# Reduction to the Holstein model and its parameters

## Statement

Let electrons hop with amplitude $-t$, $t>0$, between nearest-neighbour sites of a lattice in which each site has $z$ neighbours. Let each site $j$ carry one independent oscillator with coordinate $x_j$, mass $M$, angular frequency $\omega$ and spring constant $K=M\omega^2$. If an electron number $n_j$ on the site adds the energy $-A\,x_j n_j$, with $A>0$, the Hamiltonian is the Holstein Hamiltonian

$$
H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+\hbar\omega\sum_j\left(a_j^\dagger a_j+\tfrac12\right)-g\sum_j n_j\left(a_j+a_j^\dagger\right),
$$

$$
g=A\sqrt{\frac{\hbar}{2M\omega}} .
$$

One electron held on a site displaces its oscillator by $x_0$ and lowers the energy by $E_p$. The Huang–Rhys factor $S$ is the mean number of quanta that the displaced ground state contains when it is expanded in the states of the undisplaced oscillator:

$$
x_0=\frac{A}{K},\qquad
E_p=\frac{g^2}{\hbar\omega}=\frac{A^2}{2K},\qquad
S=\left(\frac{g}{\hbar\omega}\right)^2=\frac{E_p}{\hbar\omega}.
$$

For a given lattice and electron number, the energy levels in units of $t$ are functions of two ratios,

$$
\lambda=\frac{E_p}{zt},\qquad \gamma=\frac{\hbar\omega}{t}.
$$

## Premises and conventions

The operator $c^\dagger_{j\sigma}$ creates an electron of spin $\sigma$ in the single orbital of site $j$, and $n_j=\sum_\sigma c^\dagger_{j\sigma}c_{j\sigma}$. The sum over $\langle ij\rangle$ counts each nearest-neighbour pair once. The operators $a_j$ and $a_j^\dagger$ commute with all electron operators.

The premises are:

1. **Linear coupling.** The electronic matrix elements are expanded to first order in the displacements about $x_j=0$, the equilibrium of the empty lattice.
2. **Local coupling.** The level of site $j$ depends on $x_j$ and on no other displacement; the hopping amplitude does not depend on displacements.
3. **Independent oscillators.** The potential energy of the lattice is $\sum_j\tfrac12Kx_j^2$, without products of coordinates of different sites.
4. **No further interaction.** The Hamiltonian contains no electron–electron repulsion.

The undisplaced site level is the zero of electronic energy. The sign $A>0$ is a choice of the direction in which $x_j$ is counted positive.

## Proof

### Step 1. From the general linear coupling to the site model

To first order in the displacements, a spin-independent electronic Hamiltonian with one orbital per site reads

$$
H_{\rm el}=\sum_{ij,\sigma}\left(h_{ij}+\sum_l F^{\,l}_{ij}\,x_l\right)c^\dagger_{i\sigma}c_{j\sigma},
\qquad F^{\,l}_{ij}=\left.\frac{\partial h_{ij}}{\partial x_l}\right|_{x=0}.
$$

Premise 2 sets $F^{\,l}_{ij}=-A\,\delta_{ij}\delta_{il}$. The constant $A$ is therefore minus the derivative of the site level with respect to the coordinate of that site. With $h_{ij}=-t$ for nearest neighbours and zero otherwise, and with the oscillator energy of premise 3,

$$
H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+\sum_j\left(\frac{p_j^2}{2M}+\frac{Kx_j^2}{2}-A\,x_jn_j\right).
$$

### Step 2. Ladder operators

Define

$$
a_j=\frac{M\omega x_j+ip_j}{\sqrt{2M\hbar\omega}} .
$$

From $[x_j,p_j]=i\hbar$ it follows that $[a_j,a_j^\dagger]=1$. Adding $a_j$ and its adjoint gives

$$
x_j=x_{\rm zp}\left(a_j+a_j^\dagger\right),\qquad x_{\rm zp}=\sqrt{\frac{\hbar}{2M\omega}} .
$$

The length $x_{\rm zp}$ is the root-mean-square displacement in the oscillator ground state, since $\langle0|(a_j+a_j^\dagger)^2|0\rangle=1$. The product of the ladder operators is

$$
a_j^\dagger a_j=\frac{p_j^2+M^2\omega^2x_j^2+iM\omega[x_j,p_j]}{2M\hbar\omega}
=\frac{1}{\hbar\omega}\left(\frac{p_j^2}{2M}+\frac{M\omega^2x_j^2}{2}\right)-\frac12 .
$$

The oscillator energy is thus $\hbar\omega(a_j^\dagger a_j+\tfrac12)$. The coupling becomes $-A\,x_{\rm zp}\,n_j(a_j+a_j^\dagger)$, which identifies $g=A\,x_{\rm zp}$. This is the Hamiltonian of the statement.

### Step 3. Displacement and energy of one site

Set $t=0$. Then each $n_j$ commutes with $H$ and may be replaced by its eigenvalue $n=0,1,2$. The potential energy of one site is

$$
V_n(x)=\frac{Kx^2}{2}-nAx=\frac K2\left(x-\frac{nA}{K}\right)^2-\frac{n^2A^2}{2K}.
$$

For $n=1$ the minimum lies at $x_0=A/K$, and its depth is $E_p=A^2/(2K)$. At the minimum the electronic level has moved by $-Ax_0=-2E_p$, while the elastic energy has risen by $\tfrac12Kx_0^2=E_p$; the sum is $-E_p$.

The same completion of the square holds for operators. Define

$$
b_j=a_j-\frac{g}{\hbar\omega}\,n_j .
$$

Because $n_j$ is Hermitian and commutes with $a_j$, the commutator $[b_j,b_j^\dagger]$ remains equal to 1. Expansion of the product gives

$$
\hbar\omega\, b_j^\dagger b_j=\hbar\omega\, a_j^\dagger a_j-g\,n_j\left(a_j+a_j^\dagger\right)+\frac{g^2}{\hbar\omega}\,n_j^2 ,
$$

and the Hamiltonian of one site is

$$
H_j=\hbar\omega\left(b_j^\dagger b_j+\tfrac12\right)-\frac{g^2}{\hbar\omega}\,n_j^2 .
$$

The levels for fixed $n$ are $\hbar\omega(m+\tfrac12)-n^2g^2/(\hbar\omega)$, with $m=0,1,2,\dots$. The spacing $\hbar\omega$ is unchanged by the electron. The two expressions for the energy gain agree:

$$
\frac{g^2}{\hbar\omega}=\frac{A^2}{\hbar\omega}\,\frac{\hbar}{2M\omega}=\frac{A^2}{2M\omega^2}=\frac{A^2}{2K}=E_p .
$$

Since $n_j^2=n_j+2n_{j\uparrow}n_{j\downarrow}$, the term $-E_pn_j^2$ lowers each electron by $E_p$ and adds an attraction $-2E_p$ between two electrons on the same site.

### Step 4. The Huang–Rhys factor

Let $|\tilde0\rangle$ be the oscillator ground state for $n=1$. It satisfies $b|\tilde0\rangle=0$, hence

$$
a|\tilde0\rangle=\beta|\tilde0\rangle,\qquad \beta=\frac{g}{\hbar\omega}.
$$

Write $|\tilde0\rangle=\sum_m C_m|m\rangle$ in the states of the undisplaced oscillator. Comparing coefficients of $|m\rangle$ gives $\sqrt{m+1}\,C_{m+1}=\beta C_m$, so that $C_m=C_0\beta^m/\sqrt{m!}$. Normalisation requires $|C_0|^2=e^{-\beta^2}$. The probability of finding $m$ quanta is

$$
P_m=e^{-S}\frac{S^m}{m!},\qquad S=\beta^2=\left(\frac{g}{\hbar\omega}\right)^2 .
$$

This is a Poisson distribution, and its mean is

$$
\sum_{m=0}^\infty mP_m=S\,e^{-S}\sum_{m=1}^\infty\frac{S^{m-1}}{(m-1)!}=S .
$$

Division of $E_p=g^2/(\hbar\omega)$ by $\hbar\omega$ gives $S=E_p/(\hbar\omega)$. With $E_p=\tfrac12Kx_0^2$ this can also be written

$$
S=\frac{M\omega x_0^2}{2\hbar}=\left(\frac{x_0}{2x_{\rm zp}}\right)^2 .
$$

The squared overlap of the two ground states, before and after displacement, is $P_0=e^{-S}$.

### Step 5. The coupling in wave-vector form

Take a periodic lattice of $N$ sites at positions $\mathbf R_j$, one site per cell, and set

$$
c_{j\sigma}=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf R_j}c_{\mathbf k\sigma},\qquad
a_j=\frac1{\sqrt N}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}a_{\mathbf q}.
$$

Replacing $\mathbf q$ by $-\mathbf q$ in the sum for $a_j^\dagger$ gives

$$
a_j+a_j^\dagger=\frac1{\sqrt N}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}\left(a_{\mathbf q}+a^\dagger_{-\mathbf q}\right).
$$

In the coupling, the sum over sites is $\sum_je^{i(\mathbf k-\mathbf k'+\mathbf q)\cdot\mathbf R_j}$. It equals $N$ if $\mathbf k'=\mathbf k+\mathbf q$ up to a reciprocal lattice vector, and zero otherwise. The three prefactors $N^{-1/2}$ and this factor $N$ leave

$$
-g\sum_jn_j\left(a_j+a_j^\dagger\right)=-\frac{g}{\sqrt N}\sum_{\mathbf k\mathbf q\sigma}c^\dagger_{\mathbf k+\mathbf q,\sigma}c_{\mathbf k\sigma}\left(a_{\mathbf q}+a^\dagger_{-\mathbf q}\right).
$$

The Holstein model is therefore the electron–phonon Hamiltonian whose coupling $-g/\sqrt N$ depends on neither $\mathbf k$ nor $\mathbf q$, and whose phonon energy $\hbar\omega$ does not depend on $\mathbf q$.

### Step 6. Two dimensionless parameters

The definitions of $\lambda$ and $\gamma$ give $E_p=z\lambda t$ and $\hbar\omega=\gamma t$. Hence $g^2=E_p\hbar\omega=z\lambda\gamma\,t^2$, and division of the Hamiltonian by $t$ yields

$$
\frac Ht=-\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+\gamma\sum_j\left(a_j^\dagger a_j+\tfrac12\right)-\sqrt{z\lambda\gamma}\,\sum_jn_j\left(a_j+a_j^\dagger\right).
$$

In the basis of occupation numbers, the matrix elements of the electron and ladder operators are pure numbers. The matrix of $H/t$ is then fixed by the lattice, $\lambda$ and $\gamma$. At given electron number its eigenvalues are functions of these quantities, which proves the last part of the statement. The constants $A$, $M$ and $K$ enter the energies through $E_p$ and $\hbar\omega$. A thermal average with weight $e^{-H/k_BT}$ brings in one more ratio, $k_BT/t$.

The Huang–Rhys factor is fixed by the same two ratios: $S=z\lambda/\gamma$.

### Step 7. What $\lambda$ compares

Consider one electron on a finite periodic lattice, and count energies from the zero-point energy of the oscillators. Two trial states bound the ground-state energy $E_0$ from above.

- **Band state.** The electron has equal amplitude on all sites and every oscillator is in its undisplaced ground state. The expectation value of $a_j+a_j^\dagger$ vanishes, and each site receives $-t$ from each of its $z$ neighbours. The energy is $-zt$. By Gershgorin's theorem no eigenvalue of the hopping matrix lies below $-zt$, so this is the bottom of the rigid-lattice band.
- **Localised state.** The electron sits on one site, whose oscillator is in the state $|\tilde0\rangle$; the others are undisplaced. The expectation value of the hopping term vanishes, and Step 3 gives the energy $-E_p$.

By the variational principle,

$$
E_0\le-\max(zt,E_p)=-zt\,\max(1,\lambda).
$$

The parameter $\lambda$ is the ratio of the two energy gains, and the trial states have equal energy at $\lambda=1$.

## Numerical illustration: a Ti³⁺ site in rutile TiO₂

In formal charges, an excess electron on a Ti⁴⁺ site turns it into Ti³⁺. The empty site has $n=0$, the Ti³⁺ site $n=1$. Translation by the lattice constant $c$ carries a Ti site into an equivalent one, so equivalent Ti sites form straight rows with spacing $c=$ 2.95889 Å (compiled value at 295 K, listed by Burdett 1987). The model is assumed to keep hopping along one such row, which gives $z=$ 2.

Each site of the model is assumed to have its own six oxygen ligands of mass $m=$ 16 amu, all moving radially by the same distance $u$, positive outwards. Their kinetic energy is $\tfrac12\cdot6m\dot u^2$. With $x=\sqrt6\,u$ it becomes $\tfrac12m\dot x^2$, so $M=m$.

The remaining parameters are assumed: $\hbar\omega=$ 60 meV, $A=$ 3 eV/Å and $t=$ 100 meV. The formulas above then give:

| Quantity | Formula | Value |
|---|---|---|
| Spring constant | $K=M\omega^2$ | 13.8 eV/Å² |
| Zero-point length | $x_{\rm zp}=\sqrt{\hbar/(2M\omega)}$ | 0.0467 Å |
| Coupling energy | $g=A\,x_{\rm zp}$ | 140 meV |
| Displacement | $x_0=A/K$ | 0.218 Å |
| Shift of each ligand | $u_0=x_0/\sqrt6$ | 0.0889 Å |
| Energy gain | $E_p=g^2/(\hbar\omega)$ | 327 meV |
| Huang–Rhys factor | $S=E_p/(\hbar\omega)$ | 5.44 |
| Squared ground-state overlap | $e^{-S}$ | 0.00433 |
| Coupling ratio | $\lambda=E_p/(2t)$ | 1.63 |
| Phonon ratio | $\gamma=\hbar\omega/t$ | 0.600 |

Each ligand moves outwards by 3.00 percent of the site spacing $c$. Since $\lambda>1$, the localised trial state lies below the band trial state, and the bound of Step 7 places the ground-state energy of the model at or below $-$327 meV, counted from the zero-point energy. These results belong to the model with the assumed parameters.

The plot below shows the potential energy $V_n(x)$ of one site without hopping, for the empty site and for the Ti³⁺ site, at fixed $K=$ 13.8 eV/Å² and $A=$ 3 eV/Å. The electron moves the minimum from $x=0$ to $x_0=$ 0.218 Å and lowers it by $E_p=$ 327 meV, while the curvature of the parabola stays the same.

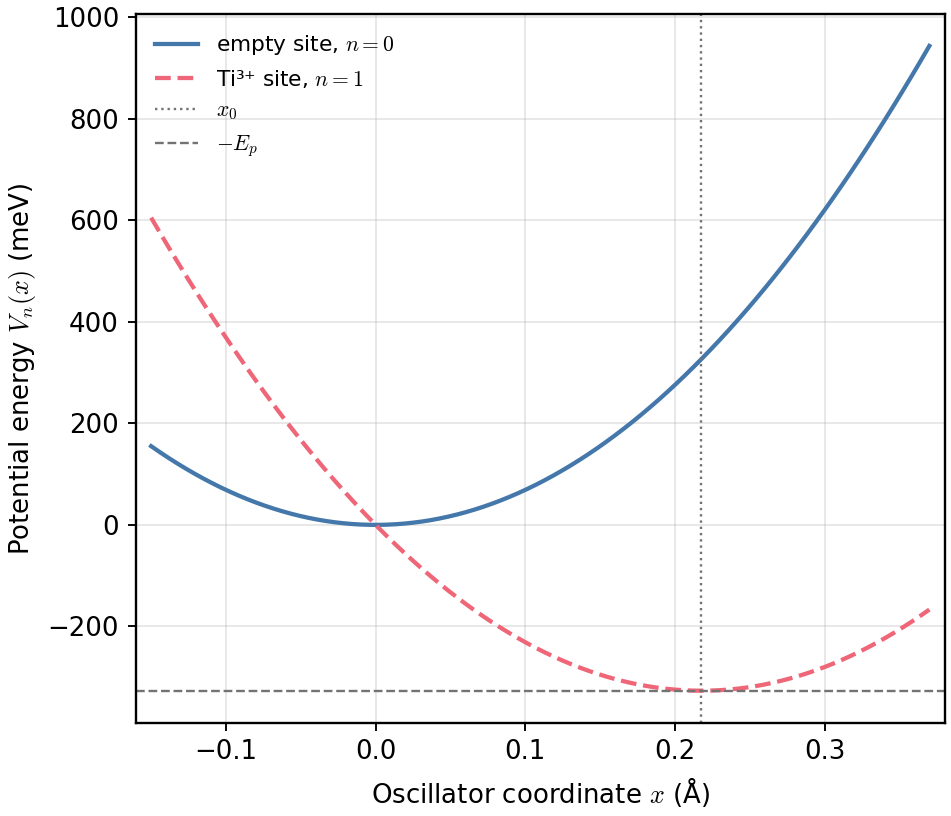

